# Surface-potential variance from random interface charge: a one-mode model

## Problem

Point charges, each of size $q$ (the elementary charge), lie at the plane interface between silicon and SiO$_2$. Their positions are uncorrelated (a Poisson process) with mean areal density $N$, and their occupation is frozen. Let $\rho(\mathbf r)$ be the deviation of the areal charge density from its mean and $\psi(\mathbf r)$ the resulting deviation of the surface potential. The premises are:

- Fourier convention: $f(\mathbf r)=\int \frac{d^2k}{(2\pi)^2}\,f_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r}$.
- Linear response: $\psi_{\mathbf k}=\rho_{\mathbf k}/(C+\varepsilon k)$, with $\varepsilon=\varepsilon_s+\varepsilon_{ox}$ the sum of the absolute permittivities.
- Total areal capacitance: $C=\varepsilon_{ox}/d+\varepsilon_s/W$, with oxide thickness $d$ and silicon depletion width $W$.
- Cutoff: only wave vectors with $k<K$ are kept.

(a) Construct a model with a single plane wave whose charge has the same two-point correlation as the random charges.
(b) Find its potential variance in closed form.
(c) Compare it with the general statement for random charges.
(d) Evaluate it for a 10 nm oxide.
(e) Compare the assumed response with that of two dielectric slabs between grounded planes.

## Solution

### (a) One mode in place of many charges

**Random charges.** Divide the interface into small cells of area $a$. The counts in different cells are independent, and each has mean and variance $Na$. The charge density therefore has variance $q^2Na/a^2=q^2N/a$ within a cell and no correlation between cells. As $a\to0$,

$$\langle\rho(\mathbf r)\rho(\mathbf r')\rangle=q^2N\,\delta(\mathbf r-\mathbf r').$$

Keeping $k<K$ gives, at separation $s=|\mathbf r-\mathbf r'|$,

$$\Gamma(s)=\frac{q^2N}{2\pi}\int_0^K k\,J_0(ks)\,dk=\frac{q^2N K\,J_1(Ks)}{2\pi s},\qquad \Gamma(0)=\frac{q^2NK^2}{4\pi}.$$

**One mode.** Take

$$\rho_1(\mathbf r)=\sqrt2\,\beta\cos(\mathbf k\cdot\mathbf r+\varphi),$$

with $\varphi$ uniform on $[0,2\pi)$ and $\mathbf k$ uniform in the disc $k<K$, independently of $\varphi$. Averaging over the phase leaves $\beta^2\cos[\mathbf k\cdot(\mathbf r-\mathbf r')]$. Averaging over the disc, with probability density $1/(\pi K^2)$, gives

$$\langle\rho_1(\mathbf r)\rho_1(\mathbf r')\rangle=\beta^2\int_0^K\frac{2k}{K^2}\,J_0(ks)\,dk=\beta^2\,\frac{J_1(Ks)}{Ks/2}.$$

This equals $\Gamma(s)$ at every separation if

$$\beta^2=\frac{q^2NK^2}{4\pi}.$$

### (b) Variance in closed form

The potential of the mode is

$$\psi_1(\mathbf r)=\frac{\sqrt2\,\beta\cos(\mathbf k\cdot\mathbf r+\varphi)}{C+\varepsilon k}.$$

At fixed $\mathbf k$ its mean is zero and its variance is $\beta^2/(C+\varepsilon k)^2$. The disc average is

$$\sigma^2=\frac{2\beta^2}{K^2}\int_0^K\frac{k\,dk}{(C+\varepsilon k)^2}.$$

Substitute $u=C+\varepsilon k$ and define $x=\varepsilon K/C$:

$$\int_0^K\frac{k\,dk}{(C+\varepsilon k)^2}=\frac1{\varepsilon^2}\int_C^{C(1+x)}\left(\frac1u-\frac{C}{u^2}\right)du=\frac1{\varepsilon^2}\left[\ln(1+x)-\frac{x}{1+x}\right].$$

Since $2\beta^2/K^2=q^2N/(2\pi)$,

$$\boxed{\sigma^2=\frac{q^2N}{2\pi\varepsilon^2}\left[\ln(1+x)-\frac{x}{1+x}\right]}$$

**Limits.** For $x\to0$ the bracket tends to $x^2/2$, so $\sigma^2\to \beta^2/C^2$: every wave then has the capacitive response $1/C$. For $K\to\infty$ at fixed $C$ the bracket grows as $\ln x$, so the variance is finite only with a cutoff.

### (c) Comparison with the general statement

For the random charges, the flat spectrum $q^2N$ passes through the same linear response:

$$\langle\psi^2\rangle=\int_{k<K}\frac{d^2k}{(2\pi)^2}\,\frac{q^2N}{(C+\varepsilon k)^2}=\frac{q^2N}{2\pi}\int_0^K\frac{k\,dk}{(C+\varepsilon k)^2}=\sigma^2.$$

The one-mode model thus reproduces the general variance exactly, for all $N$, $C$, $\varepsilon$ and $K$.

The agreement does not extend to the full distribution. The fourth moment of the one-mode charge is $\langle\rho_1^4\rangle=\tfrac{3}{2}\beta^4$. For the random charges, Campbell's theorem gives

$$\langle\rho^4\rangle=3\beta^4+q^4N\int h^4\,d^2r>3\beta^4,\qquad h(r)=\frac{KJ_1(Kr)}{2\pi r},$$

where $h$ is the profile of one unit point charge after the cutoff. The model therefore serves for the variance, not for the probability of large excursions.

### (d) Numbers

The silicon relative permittivity is 11.7 at 300 K (compiled value, Ioffe Institute). The oxide relative permittivity 3.9, the depletion width 100 nm and the cutoff 0.5 nm$^{-1}$ are assumed parameters. The given data are $d=$ 10 nm and $N=$ 10¹¹ cm$^{-2}$.

| Quantity | Value |
|---|---|
| Length $\varepsilon/C$ | 30.8 nm |
| $x=\varepsilon K/C$ | 15.4 |
| Bracket $\ln(1+x)-x/(1+x)$ | 1.86 |
| Prefactor $q^2N/(2\pi\varepsilon^2)$ | 214 mV$^2$ |
| Standard deviation $\sigma$ | **19.9 mV** |

The rms potential of the single wave at fixed $k$ is $\beta/(C+\varepsilon k)$:

| $k$ | rms potential |
|---|---|
| $k\to0$ | 159 mV |
| $K/2$ | 18.3 mV |
| $K$ | 9.72 mV |

Long waves have the largest response, but the disc measure $2k\,dk/K^2$ gives them little weight. These values belong to the model with its assumed parameters.

### (e) The response of two slabs

Let the gate and the depletion edge be grounded planes at distances $d$ and $W$ from the interface. Laplace's equation in each slab gives potentials proportional to $\sinh[k(d-z)]$ and $\sinh[k(W-z)]$, where $z$ is the distance from the interface. Gauss's law at the interface then yields

$$\frac{\rho_{\mathbf k}}{\psi_{\mathbf k}}=\varepsilon_{ox}k\coth(kd)+\varepsilon_sk\coth(kW).$$

Its limit for $k\to0$ is $C$, and for large $k$ it approaches $\varepsilon k$. The response in the problem adds these two limiting forms.

For $y>0$, $e^{2y}>1+2y$ implies

$$\coth y=1+\frac{2}{e^{2y}-1}<1+\frac1y.$$

The slab denominator is therefore smaller than $C+\varepsilon k$ at every $k>0$, and the boxed formula is a lower bound on the slab variance at the same cutoff. Numerical integration of the slab response gives a standard deviation of 23.6 mV, against 19.9 mV from the closed form.

The cutoff $K$ is varied in the plot of both standard deviations, with $d=$ 10 nm, $W=$ 100 nm, $N=$ 10¹¹ cm$^{-2}$ and the permittivities held fixed; the vertical line marks the assumed $K=$ 0.5 nm$^{-1}$. The slab result lies above the closed form throughout, and both keep rising with $K$, so the value obtained depends on the cutoff chosen.

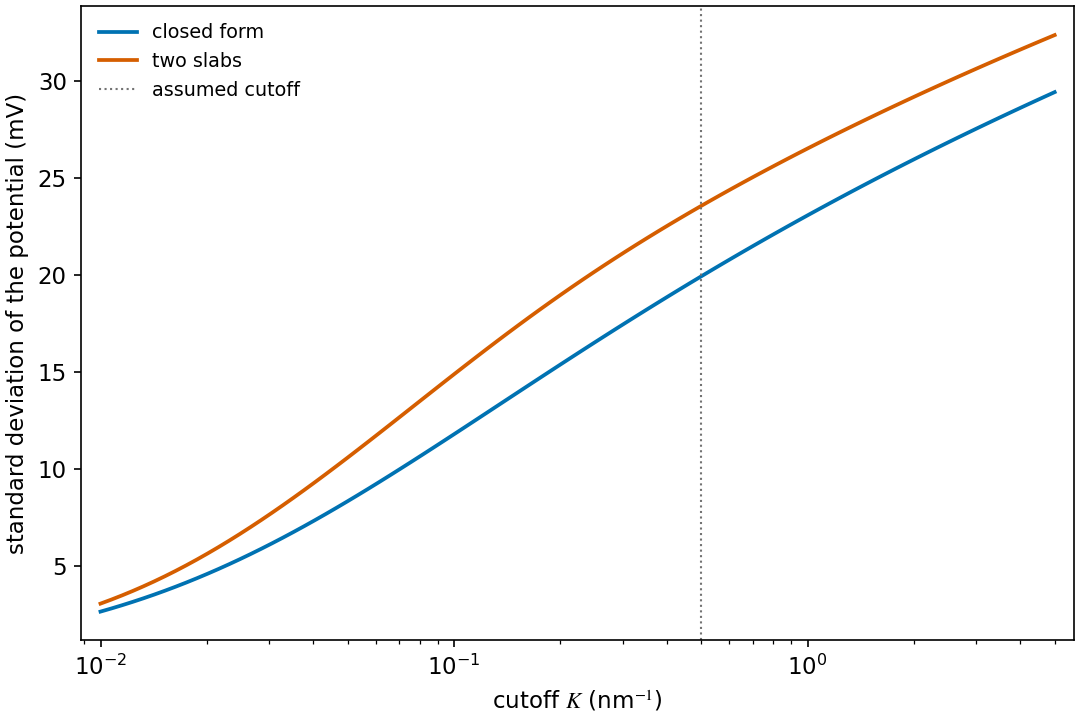

